# Stress sharing in a floating p-GaN gate: limits and scaling

## Model and scales

The gate stack is a Schottky junction ($C_1,G_1$) in series with the p-GaN/barrier junction ($C_2,G_2$). Capacitances and conductances are per area, positive and constant (small-signal linear model). The p-GaN between the junctions is an equipotential with no other contact, and series resistance is zero. Voltages are deviations from the steady state at the lower gate level, counted positive from gate to channel.

After a gate step $V$ at $t=0$, $V_2=V-V_1$, and current continuity gives

$$(C_1+C_2)\dot V_1+(G_1+G_2)V_1=G_2V .$$

At the step itself the displacement charges are equal, $C_1V_1=C_2V_2$. Hence

$$\frac{V_1}{V}=b+(a-b)e^{-t/\tau},\qquad \tau=\frac{C_1+C_2}{G_1+G_2},$$

$$a=\frac{C_2}{C_1+C_2},\qquad b=\frac{G_2}{G_1+G_2}.$$

The seven quantities $V_1,V,t,C_1,C_2,G_1,G_2$ involve three independent dimensions (voltage, time, conductance per area). That leaves four groups: $V_1/V$, $t/\tau$, $\kappa=C_2/C_1$ and $\gamma=G_2/G_1$. In these, $a=\kappa/(1+\kappa)$, $b=\gamma/(1+\gamma)$ and, with $\tau_1=C_1/G_1$, $\tau/\tau_1=(1+\kappa)/(1+\gamma)$.

## Regimes of the ratios

Expanding $1/(1+\kappa)$ and $1/(1+\gamma)$ gives, to leading correction:

| Regime | Share affected | $\tau/\tau_1$ |
|---|---|---|
| $\kappa\ll1$ | $a\simeq\kappa-\kappa^2$ | $(1+\kappa)/(1+\gamma)$ |
| $\kappa\gg1$ | $a\simeq1-1/\kappa$ | $\kappa(1+1/\kappa)/(1+\gamma)$ |
| $\gamma\ll1$ | $b\simeq\gamma-\gamma^2$ | $(1+\kappa)(1-\gamma)$ |
| $\gamma\gg1$ | $b\simeq1-1/\gamma$ | $(1+\kappa)(1-1/\gamma)/\gamma$ |

The leading forms cross at $\kappa=1$ and $\gamma=1$. The transient vanishes at $\kappa=\gamma$; Schottky stress rises with time if $\gamma>\kappa$ and falls if $\gamma<\kappa$.

## Regimes of time

For $t\ll\tau$, $V_1/V\simeq a-(a-b)t/\tau$. For $t\gg\tau$, $V_1/V$ approaches $b$ with correction $(a-b)e^{-t/\tau}$. The initial tangent reaches $b$ at the crossover $t=\tau$.

## Regimes of switching frequency

A square wave with equal halves adds the group $x=1/(f\tau)$. Let $A$ and $B$ be the deviations of $V_1$ from $bV$ and $0$ at the start of the high and low halves, and $q=e^{-x/2}$. The edges require

$$A=Bq+(a-b)V,\qquad B=Aq-(a-b)V .$$

Adding them gives $B=-A$, so

$$A=K(a-b)V,\qquad K=\frac{1}{1+e^{-x/2}} .$$

- **Fast, $x\ll1$:** $K\simeq\tfrac12+x/8$. The high-level stress tends to $(a+b)V/2$, not to the isolated-step value $aV$.
- **Slow, $x\gg1$:** $K\simeq1-e^{-x/2}$. Each edge acts as an isolated step.

The fast form reaches the slow limit $K=1$ at $x=4$, so the crossover is $f_\times=1/(4\tau)$.

## Numbers at 1 MHz

The model uses $C=\varepsilon_r\varepsilon_0/d$ for each junction:

- **Schottky junction:** GaN static dielectric constant along $c$, 10.4 (300 K, compiled value, Ioffe Institute); assumed depletion width 30 nm.
- **Barrier junction:** assumed dielectric constant 10 and thickness 20 nm.
- **Conductances:** assumed $G_1=$ 0.1 and $G_2=$ 0.4 A V⁻¹ cm⁻².

For a gate step of 100 mV:

| Quantity | Model value |
|---|---|
| $\kappa$, $\gamma$ | 1.44, 4 |
| $\tau$ | 1.50 µs |
| $f_\times$ | 167 kHz |
| Isolated step, $V_1$ initial → final | 59.1 → 80 mV |
| Periodic, $V_1$ during high half | 67.8 → 71.3 mV |

The drive lies above $f_\times$. Because $\gamma>\kappa$, periodic switching starts each high half with more Schottky stress than an isolated step does, and ends it below the steady value $bV$.

The Schottky stress $V_1$ at the start of the high half is compared with that at its end as the switching frequency varies, for a gate step of 100 mV and fixed $\kappa=$ 1.44, $\gamma=$ 4 and $\tau=$ 1.50 µs. Well below $f_\times$ the two curves lie at the isolated-step values $aV$ and $bV$; well above it they close in on the common value $(a+b)V/2=$ 69.5 mV.

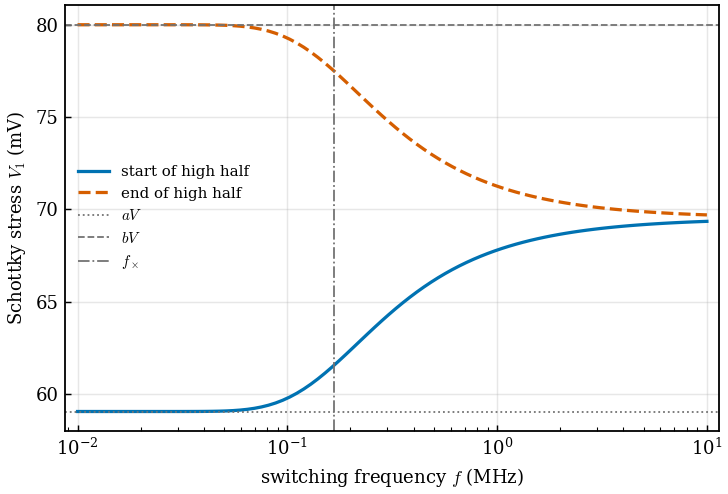

